# Extrapolating a band gap with tangents

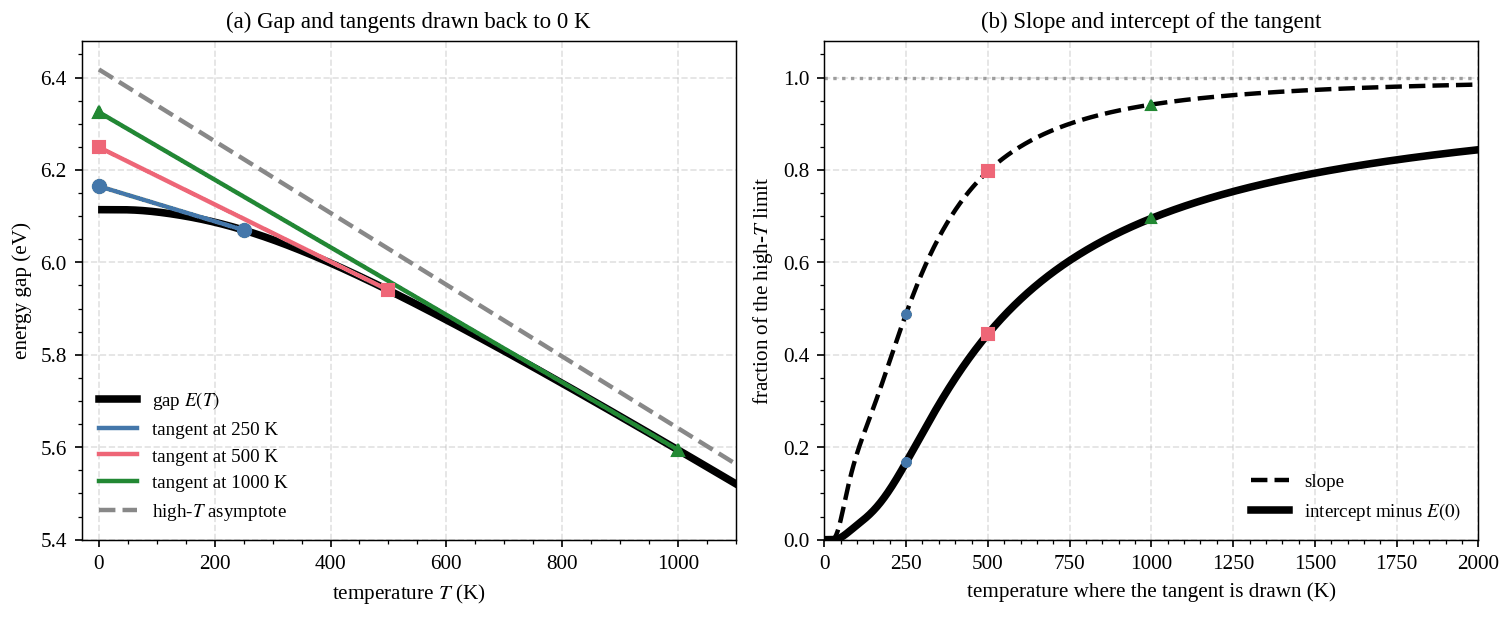

Vibrating atoms lower the band gap of this model crystal even at 0 K. To find this zero-point lowering $Z$, draw a tangent to the gap curve $E(T)$ at a temperature $T$, extend it to 0 K, and subtract $E(0)$ from its intercept $I(T)$. The method has one setting: the temperature at which the tangent is drawn.

The model has two oscillators, with characteristic temperatures of 272 K and 1033 K. At high temperature its gap approaches

$$E(T)\approx A-ST-\frac{C}{T},$$

where $A=E(0)+Z$, $S$ is the size of the limiting slope, and $C$ is a positive constant. The grey dashed line is $A-ST$.

## Exercise

1. Derive the slope and intercept of the tangent at high $T$. What do they predict for the vertical distance between the green and grey lines at 0 K, compared with that at 1000 K? Check in panel (a).
2. Use the right-hand end of the thick curve in panel (b) to estimate where a single tangent must be drawn to recover 95 % of $Z$. Is this practical?
3. Combine the intercepts at $T$ and $2T$ so that $C$ cancels. What fraction of $Z$ do the 500 K and 1000 K tangents give together?
4. Repeat part 3 with 250 K and 500 K. How could you detect, from intercepts alone, that a pair lies too low in temperature?

## Solution

**1. Where the error comes from.** Differentiating gives

$$\frac{dE}{dT}\approx -S+\frac{C}{T^2},$$

$$I(T)=E-T\frac{dE}{dT}\approx A-\frac{2C}{T}.$$

At the point of contact, the tangent lies $C/T$ below the grey line. At 0 K it lies $2C/T$ below, so the distance should double.

In panel (a), the green triangle at 1000 K is about 0.05 eV below the grey line. At the left edge the separation is about 0.09 eV, close to double. Half the final error is already present at the point of contact; the other half comes from carrying a slightly shallow slope back over 1000 K.

This also explains panel (b): the slope's shortfall shrinks as $1/T^2$, but the intercept's only as $1/T$. A nearly converged slope therefore doesn't guarantee a converged intercept.

**2. One tangent.** At 2000 K the thick curve reads about 0.84, a shortfall of 0.16. Since the shortfall varies as $1/T$, reducing it to 0.05 requires

$$T\approx 2000\ \text{K}\times\frac{0.16}{0.05}=6400\ \text{K}.$$

This is above the melting point of every known solid at ordinary pressure. Raising the setting works in principle, but too slowly.

**3. Two tangents.** Doubling the temperature halves the error term, so

$$2I(2T)-I(T)\approx 2A-\frac{2C}{T}-A+\frac{2C}{T}=A.$$

The same combination applies to the fractions in panel (b). Reading 0.45 at 500 K and 0.70 at 1000 K gives

$$2(0.70)-0.45=0.95.$$

Together, the two tangents recover about 95 % of $Z$, as much as the single tangent at roughly 6400 K would. The price is sensitivity to noise: an error in the intercept at $2T$ enters the result doubled.

**4. Choosing the pair.** With 0.17 at 250 K and 0.45 at 500 K,

$$2(0.45)-0.17=0.73.$$

This pair still misses about a quarter of $Z$. At these temperatures the stiffer oscillator is far from its high-temperature behaviour, and the $C/T$ form is not yet accurate.

To test a pair without knowing $Z$, keep doubling the temperature and compare the gains in intercept. If the error follows $1/T$, each gain should be half the previous one. The thick curve gives:

| Step | Gain, as a fraction of $Z$ |
|---|---:|
| 250 → 500 K | 0.28 |
| 500 → 1000 K | 0.25 |
| 1000 → 2000 K | 0.14 |

The first two gains are nearly equal, which warns against trusting the lowest pair. The last is close to half the one before it: the $1/T$ rule is taking hold. In practice, the gains can be compared directly in eV, so neither $Z$ nor the grey line is needed.

Timing: a run of the calculation behind this needed 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
